# Office hours: one electron, two quasiparticle poles

## Problem 1. The self-energy

**Lecturer.** Take a normal metal at zero temperature with a constant density of states $N$ per spin and an infinitely wide band. Its electrons couple with a constant matrix element $g$ to one undamped phonon of energy $\omega_E$. All energies, $\omega$ included, count from the Fermi level. Set $\lambda = 2Ng^2/\omega_E$ and keep the one-phonon diagram with bare propagators. Find the retarded self-energy $\Sigma(\omega)$.

**Student.** The band is infinite, so the integral over intermediate states diverges.

**Lecturer.** Cut it off at $\pm D$ and add both halves before you let $D$ grow. An electron can emit a phonon into an empty state, $\xi>0$. The filled states, $\xi<0$, give the second term:

$$\Sigma=\frac{\lambda\omega_E}{2}\left[\int_0^D\frac{d\xi}{\omega-\omega_E-\xi}+\int_{-D}^0\frac{d\xi}{\omega+\omega_E-\xi}\right],\qquad \operatorname{Im}\omega>0 .$$

**Solution.** Each integral is a difference of logarithms, with arguments between $0$ and $\pi$. The cutoff terms combine to $\ln(\omega+\omega_E+D)-\ln(\omega-\omega_E-D)\to-i\pi$. Hence

$$\Sigma(\omega)=\frac{\lambda\omega_E}{2}\left[\ln(\omega-\omega_E)-\ln(\omega+\omega_E)-i\pi\right].$$

On the real axis, approached from above, this means:

- for $|\omega|<\omega_E$, $\Sigma=\frac{\lambda\omega_E}{2}\ln\frac{\omega_E-\omega}{\omega_E+\omega}$, which is real;
- for $|\omega|>\omega_E$, $\operatorname{Re}\Sigma=\frac{\lambda\omega_E}{2}\ln\left|\frac{\omega-\omega_E}{\omega+\omega_E}\right|$ and $\operatorname{Im}\Sigma=-\Gamma$ with $\Gamma=\pi\lambda\omega_E/2$.

## Problem 2. The undamped root

**Lecturer.** An electron of bare energy $\varepsilon>0$ has $G(\omega)=1/[\omega-\varepsilon-\Sigma(\omega)]$. Show that $G$ has a pole on the real axis with $|\omega|<\omega_E$, and find its residue $Z$.

**Student.** For $\varepsilon<\omega_E$ I believe it. For $\varepsilon>\omega_E$ the electron can emit a phonon, so the undamped pole should be gone.

**Lecturer.** Test that on the equation $\omega-\Sigma(\omega)=\varepsilon$.

**Solution.** Inside the window,

$$\frac{d\Sigma}{d\omega}=-\frac{\lambda\omega_E^2}{\omega_E^2-\omega^2}<0 .$$

So $\omega-\Sigma$ rises steadily, from $-\infty$ at $-\omega_E$ to $+\infty$ at $\omega_E$. It takes each value $\varepsilon$ once, whether $\varepsilon$ lies below or above $\omega_E$. The residue at this root $\omega_1$ is

$$Z=\frac{1}{1-\Sigma'(\omega_1)}=\frac{1}{1+\lambda\omega_E^2/(\omega_E^2-\omega_1^2)} .$$

**Student.** So the bare energy may exceed $\omega_E$, but the pole's energy does not.

**Lecturer.** Yes, and it is the pole's energy that decides whether $\operatorname{Im}\Sigma$ vanishes.

## Problem 3. How the root approaches the phonon energy

**Lecturer.** Find $\omega_1$ and $Z$ for $\varepsilon-\omega_E\gg\lambda\omega_E$, with $\lambda$ fixed.

**Student.** The logarithm diverges there. I can't expand it.

**Lecturer.** Remove it by setting $\omega_1=\omega_E\tanh s$.

**Solution.** The root equation becomes

$$\varepsilon=\omega_E\tanh s+\lambda\omega_E s .$$

As $\varepsilon$ grows, $s$ grows and $\tanh s\to1$, so $s-(\varepsilon-\omega_E)/(\lambda\omega_E)\to0$. With $\omega_E-\omega_1=2\omega_E/(1+\exp 2s)$ this gives

$$\omega_1\simeq\omega_E-2\omega_E\exp\left[-\frac{2(\varepsilon-\omega_E)}{\lambda\omega_E}\right].$$

Near the edge $\omega_E^2-\omega_1^2\simeq2\omega_E(\omega_E-\omega_1)$, so $Z\simeq2(\omega_E-\omega_1)/(\lambda\omega_E)$. The residue falls off with the same exponential.

## Problem 4. The damped root

**Student.** Then the pole loses its weight, and I have lost my electron.

**Lecturer.** Look for it below the real axis. Continue $\Sigma$ from the upper half plane downwards through the real segment $\omega>\omega_E$. Show that a second root exists for large $\varepsilon$, and locate it.

**Student.** Which branch of the logarithms do I take?

**Lecturer.** Both arguments are zero on that segment. For $\operatorname{Re}\omega>\omega_E$ the formula of Problem 1 therefore continues with principal logarithms, and the term $-i\pi$ stays.

**Solution.** Write the root equation as $\omega=\varepsilon+\Sigma(\omega)$ and iterate it in the half plane $\operatorname{Re}\omega\ge a\omega_E$, with a number $a>\sqrt{1+\lambda}$. There

$$|\Sigma'|=\frac{\lambda\omega_E^2}{|\omega^2-\omega_E^2|}\le\frac{\lambda}{a^2-1}<1,\qquad \left|\frac{\omega-\omega_E}{\omega+\omega_E}\right|\ge\frac{a-1}{a+1}.$$

The second bound keeps the iteration inside the half plane if

$$\varepsilon\ge a\omega_E+\frac{\lambda\omega_E}{2}\ln\frac{a+1}{a-1}.$$

The map is then a contraction, and by Banach's theorem the half plane holds one root $\omega_2$.

For $\varepsilon\gg\omega_E$ at fixed $\lambda$, $\Sigma$ stays bounded, so $\omega_2/\varepsilon\to1$. The two logarithms together give $-2\omega_E/\omega_2$ to leading order, and

$$\omega_2\simeq\varepsilon-\frac{\lambda\omega_E^2}{\varepsilon}-\frac{i\pi\lambda\omega_E}{2},$$

with a remainder of order $1/\varepsilon^2$.

**Student.** Could the root slip onto the real axis at smaller $\varepsilon$?

**Lecturer.** Not in this half plane. Let $\Delta=\arg(\omega_2-\omega_E)-\arg(\omega_2+\omega_E)$. The root equation gives $\operatorname{Im}\omega_2=\frac{\lambda\omega_E}{2}(\Delta-\pi)$. Since $|\Delta|<\pi/2$ for $\operatorname{Re}\omega_2>\omega_E$, the root lies below the axis. There $\Delta<0$, so $|\operatorname{Im}\omega_2|$ even exceeds $\Gamma$.

## Problem 5. Two poles and one electron

**Student.** Two poles for one electron is double counting.

**Lecturer.** Count with the spectral function $A=-\operatorname{Im}G/\pi$, taken just above the real axis. Find $A$ and its total area.

**Solution.** From Problems 1 and 2,

$$A(\omega)=\begin{cases}Z\,\delta(\omega-\omega_1), & |\omega|<\omega_E,\\[4pt] \dfrac{\Gamma/\pi}{[\omega-\varepsilon-\operatorname{Re}\Sigma(\omega)]^2+\Gamma^2}, & |\omega|>\omega_E.\end{cases}$$

In the upper half plane $\operatorname{Im}\Sigma<0$, so the denominator of $G$ has no zero there. At large $|\omega|$, $G\simeq1/\omega$. Closing the contour with a large upper semicircle, which contributes $i\pi$, leaves $\int G\,d\omega=-i\pi$ on the axis. Therefore $\int A\,d\omega=1$.

**Student.** Then the two residues should add up to one.

**Lecturer.** They need not. The residue at $\omega_2$ follows from the same expression as $Z$, with $\omega_2$ in place of $\omega_1$, and it is complex in the example below. The sum rule counts areas on the real axis. The damped pole lies on the continuation behind that axis, and it shapes the continuum without being a separate share of it.

## Problem 6. A model wiring metal

**Lecturer.** Now take a model wiring metal with an assumed coupling $\lambda=$ 1 and an assumed phonon energy $\omega_E=$ 30 meV. Electrons are injected with bare energies of 90 meV and 180 meV. Find both poles.

**Student.** First I want to know that the second root exists.

**Lecturer.** Put $a=2$ into Problem 4. The condition asks for $\varepsilon\ge$ 76.5 meV, and both energies satisfy it.

**Solution.** Solve the $\tanh$ equation for $\omega_1$ and $\omega=\varepsilon+\Sigma(\omega)$ for $\omega_2$. "Estimate" denotes the limiting formulas. All entries except $Z$ are in meV.

| Quantity | $\varepsilon=$ 90 meV | $\varepsilon=$ 180 meV |
|---|---|---|
| $\omega_E-\omega_1$, root | 1.01 | 0.00272 |
| $\omega_E-\omega_1$, estimate | 1.10 | 0.00272 |
| $Z$ | 0.0621 | 1.82 × 10⁻⁴ |
| $\operatorname{Re}\omega_2$, root | 82.3 | 175 |
| $\operatorname{Re}\omega_2$, estimate | 80.0 | 175 |
| $\lvert\operatorname{Im}\omega_2\rvert$, root | 52.4 | 48.5 |
| $\lvert\operatorname{Im}\omega_2\rvert$, estimate | 47.1 | 47.1 |

**Student.** The estimates are closer in the second column.

**Lecturer.** In relative terms all three are. Now do the bookkeeping for the electron at 90 meV.

**Student.** The undamped line holds a share 0.0621 of the area. The continuum above $\omega_E$ holds 0.830, and the part below $-\omega_E$ holds 0.108. Together they make one.

**Lecturer.** And the residue at the damped pole?

**Student.** Its real part is 1.03 and its imaginary part 0.0979. The real part alone exceeds one, so it can't be a share of the electron.

**Lecturer.** What does the damped pole tell you about time?

**Student.** Its factor $\exp(-i\omega_2t/\hbar)$ has a squared modulus that falls by a factor $\exp(1)$ in $\hbar/(2|\operatorname{Im}\omega_2|)=$ 6.28 fs. The factor of the undamped pole keeps its modulus.

**Lecturer.** So in this model the injected electron has two coexisting poles: a damped one that follows the bare band, and an undamped one held just below the phonon energy, whose weight fades exponentially as $\varepsilon$ rises.

The undamped pole's energy $\omega_1$ is set against the damped pole's $\operatorname{Re}\omega_2$ and the bare energy itself, all as functions of $\varepsilon$ at $\lambda=$ 1 and $\omega_E=$ 30 meV. While $\omega_1$ levels off just below $\omega_E$, $\operatorname{Re}\omega_2$ keeps rising with the bare band and stays a little below it.

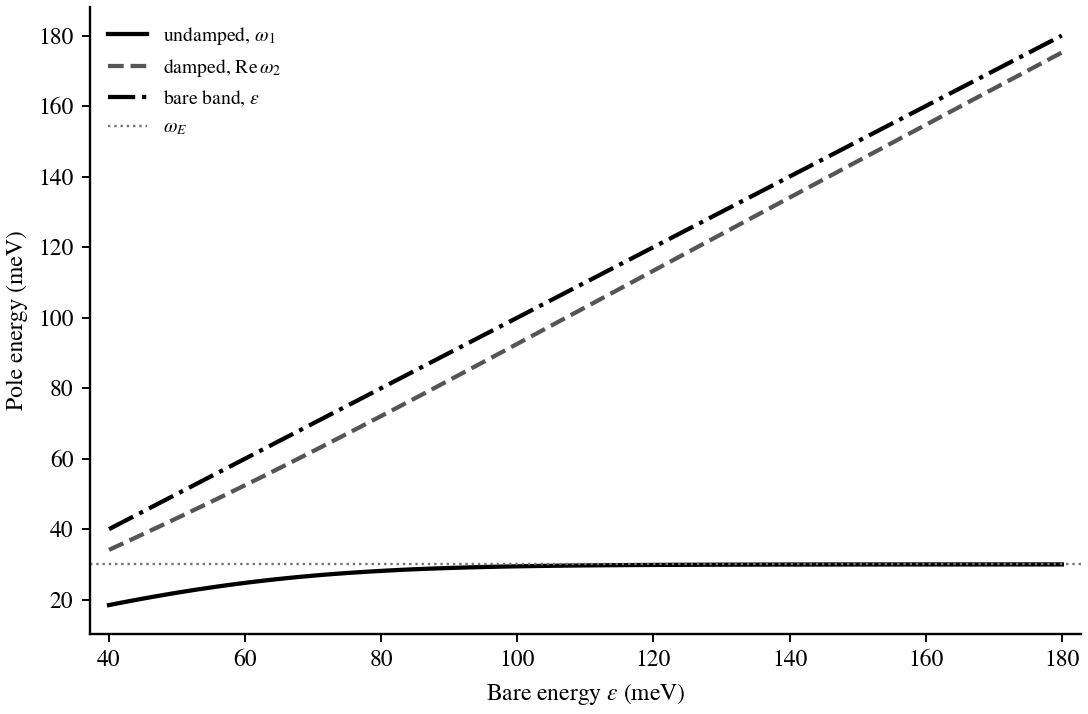

